\section*{Group index of a TE slab mode: titanium dioxide on silica at 850 nm}

\subsection*{Problem}

A film of thickness $d = 200$ nm (layer 1) lies between a semi-infinite substrate (layer 2) and a semi-infinite cover (layer 3). The vacuum wavelength is $\lambda_0 = 850$ nm. All layers are lossless, isotropic and nonmagnetic, and each has a refractive index $n_i(\omega)$ and a material group index
\begin{equation}
n_{g,i} = \frac{d(\omega n_i)}{d\omega} = n_i - \lambda\frac{dn_i}{d\lambda}.
\label{eq:material}
\end{equation}
The following values at $\lambda_0$ are assumed parameters of a model for titanium dioxide on silica under air, so the numerical results belong to this model.

\begin{center}
\begin{tabular}{lcc}
Layer & $n_i$ & $n_{g,i}$ \\
\hline
1, film & 2.4 & 2.55 \\
2, substrate & 1.45 & 1.47 \\
3, cover & 1 & 1
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Express the group index of a guided TE mode through its field at a single frequency.
\item[(b)] Find the effective index and the fraction of $\int |E|^2\,dx$ in each layer.
\item[(c)] Find the modal group index, the group delay over $L = 1$ mm, and the part of that delay due to material dispersion.
\item[(d)] Check the group index by solving for the mode at $\lambda_0 \pm \delta\lambda$, with $\delta\lambda = 1$ nm.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The sum rule.}
Let the film occupy $0<x<d$, with the substrate at $x<0$. Write the electric field as $E_y = E(x)\,e^{i(\beta z-\omega t)}$ with $E$ real. With $k_0=\omega/c=2\pi/\lambda$, the effective index is $n_{\mathrm{eff}}=\beta/k_0$ and the modal group index is $N_g = c\,d\beta/d\omega$. Maxwell's equations give
\begin{equation}
E'' + \left(k_0^2 n^2-\beta^2\right)E = 0,
\label{eq:wave}
\end{equation}
where primes denote $x$ derivatives and $n=n_i$ in layer $i$. Both $E$ and $E'$ are continuous at the interfaces, and a guided mode decays exponentially on both sides.

Differentiate Eq.~\eqref{eq:wave} with respect to $\omega$ at fixed $x$, and write $\dot E=\partial E/\partial\omega$. By Eq.~\eqref{eq:material}, $d(k_0^2n_i^2)/d\omega = 2k_0 n_i n_{g,i}/c$. Likewise $d(\beta^2)/d\omega = 2k_0 n_{\mathrm{eff}}N_g/c$. With $n_g=n_{g,i}$ in layer $i$,
\begin{equation}
\dot E'' + \left(k_0^2n^2-\beta^2\right)\dot E
= \frac{2k_0}{c}\left(n_{\mathrm{eff}}N_g - n\,n_g\right)E.
\end{equation}
Multiply by $E$ and integrate over all $x$. By Eq.~\eqref{eq:wave}, the left side becomes
\begin{equation}
\int_{-\infty}^{\infty}\left(E\dot E''-\dot E E''\right)dx
= \Big[E\dot E'-\dot E E'\Big]_{-\infty}^{\infty}=0.
\end{equation}
The interfaces contribute nothing: their positions do not depend on $\omega$, so $\dot E$ and $\dot E'$ are continuous too. The right side must therefore integrate to zero, which gives the sum rule
\begin{equation}
n_{\mathrm{eff}}N_g=\sum_i n_i\,n_{g,i}\,f_i,
\qquad
f_i=\frac{\int_{\text{layer }i}|E|^2\,dx}{\int_{-\infty}^{\infty}|E|^2\,dx}.
\label{eq:sum}
\end{equation}

\paragraph{(b) The mode and its fractions.}
For $n_2<n_{\mathrm{eff}}<n_1$ and $j=2,3$, define
\begin{equation}
\kappa=k_0\sqrt{n_1^2-n_{\mathrm{eff}}^2},\qquad
\gamma_j=k_0\sqrt{n_{\mathrm{eff}}^2-n_j^2},\qquad
\phi_j=\arctan\frac{\gamma_j}{\kappa}.
\end{equation}
The field that solves Eq.~\eqref{eq:wave} in each layer, is continuous, and has a continuous slope at $x=0$ is
\begin{equation}
E(x)=A\begin{cases}
\cos\phi_2\;e^{\gamma_2x}, & x<0,\\
\cos(\kappa x-\phi_2), & 0\le x\le d,\\
\cos(\kappa d-\phi_2)\;e^{-\gamma_3(x-d)}, & x>d.
\end{cases}
\end{equation}
Continuity of the slope at $x=d$ requires $\tan(\kappa d-\phi_2)=\gamma_3/\kappa$, or
\begin{equation}
\kappa d-\phi_2-\phi_3=m\pi,\qquad m=0,1,2,\dots
\label{eq:mode}
\end{equation}
As $n_{\mathrm{eff}}$ rises from $n_2$ to $n_1$, the left side falls monotonically from 2.33 rad to $-\pi$. The starting value lies between $0$ and $\pi$, so the slab guides one TE mode, $m=0$. Solving Eq.~\eqref{eq:mode} numerically gives $n_{\mathrm{eff}}=2.0552$, with $\phi_2=0.8657$ rad, $\phi_3=0.9666$ rad, and decay lengths $1/\gamma_2=92.9$ nm and $1/\gamma_3=75.3$ nm.

Each outer layer contributes $A^2\cos^2\phi_j/(2\gamma_j)$ to $\int E^2dx$. The film contributes
\begin{equation}
A^2\left(\frac d2+\frac{\sin2\phi_2+\sin2\phi_3}{4\kappa}\right)
=\frac{A^2}{2}\left(d+\frac{\sin^2\phi_2}{\gamma_2}+\frac{\sin^2\phi_3}{\gamma_3}\right),
\end{equation}
where $\gamma_j=\kappa\tan\phi_j$ was used. The three contributions add up to $A^2d_{\mathrm{eff}}/2$, with
\begin{equation}
d_{\mathrm{eff}}=d+\frac1{\gamma_2}+\frac1{\gamma_3}=368.2\ \mathrm{nm}.
\end{equation}
Hence
\begin{equation}
f_j=\frac{\cos^2\phi_j}{\gamma_jd_{\mathrm{eff}}},\qquad f_1=1-f_2-f_3,
\end{equation}
which gives $f_1=0.8280$, $f_2=0.1059$ and $f_3=0.0660$.

\paragraph{(c) Group index and delay.}
With the terms in the order film, substrate, cover, Eq.~\eqref{eq:sum} yields
\begin{equation}
N_g=\frac{5.0675+0.2258+0.0660}{2.0552}=2.608.
\end{equation}
The group delay is
\begin{equation}
\tau=L\frac{d\beta}{d\omega}=\frac{N_gL}{c}
=\frac{2.608\times 1\ \mathrm{mm}}{0.2998\ \mathrm{mm/ps}}
=8.70\ \mathrm{ps}.
\end{equation}
Here $N_g$ exceeds all three material group indices. This is possible because their weights in Eq.~\eqref{eq:sum}, $n_if_i/n_{\mathrm{eff}}$, add up to 1.074, which is more than one.

To isolate material dispersion, set $n_{g,i}=n_i$. The field at $\lambda_0$ is unchanged, since Eq.~\eqref{eq:wave} does not contain $n_{g,i}$, and
\begin{equation}
N_g^{(0)}=\frac{1}{n_{\mathrm{eff}}}\sum_i n_i^2f_i=2.461.
\end{equation}
Material dispersion thus contributes $(N_g-N_g^{(0)})L/c=0.49$ ps, or 5.6\,\% of the delay.

Comparing $N_g$ with $N_g^{(0)}$ and $n_{\mathrm{eff}}$ for the $m=0$ mode as the film thickness varies, with $\lambda_0=850$ nm and the layer indices held fixed, separates material dispersion, $N_g-N_g^{(0)}$, from waveguide dispersion, $N_g^{(0)}-n_{\mathrm{eff}}$. The waveguide part is the larger one at $d=200$ nm, but it shrinks in thicker films, where the field lies almost entirely in the film. While $n_{\mathrm{eff}}$ rises steadily, $N_g$ overshoots the film's own group index $n_{g,1}=2.55$ and passes through a broad maximum before falling back toward it.

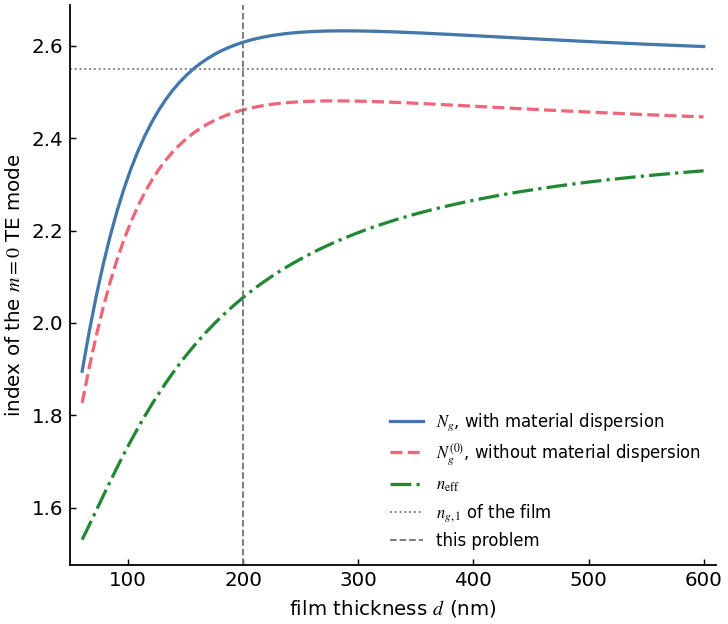

\paragraph{(d) Check.}
By Eq.~\eqref{eq:material}, the layer indices at $\lambda_0\pm\delta\lambda$ are, to first order, $n_i\pm(n_i-n_{g,i})\,\delta\lambda/\lambda_0$. Solving Eq.~\eqref{eq:mode} with these indices and the shifted $k_0$ gives $n_{\mathrm{eff}}^{+}=2.0545474$ at the longer wavelength and $n_{\mathrm{eff}}^{-}=2.0558474$ at the shorter one. A central difference for $N_g=n_{\mathrm{eff}}-\lambda\,dn_{\mathrm{eff}}/d\lambda$ then gives
\begin{equation}
N_g\approx n_{\mathrm{eff}}-\lambda_0\,\frac{n_{\mathrm{eff}}^{+}-n_{\mathrm{eff}}^{-}}{2\,\delta\lambda}=2.608,
\end{equation}
in agreement with the value that the sum rule obtains from the mode at $\lambda_0$ alone.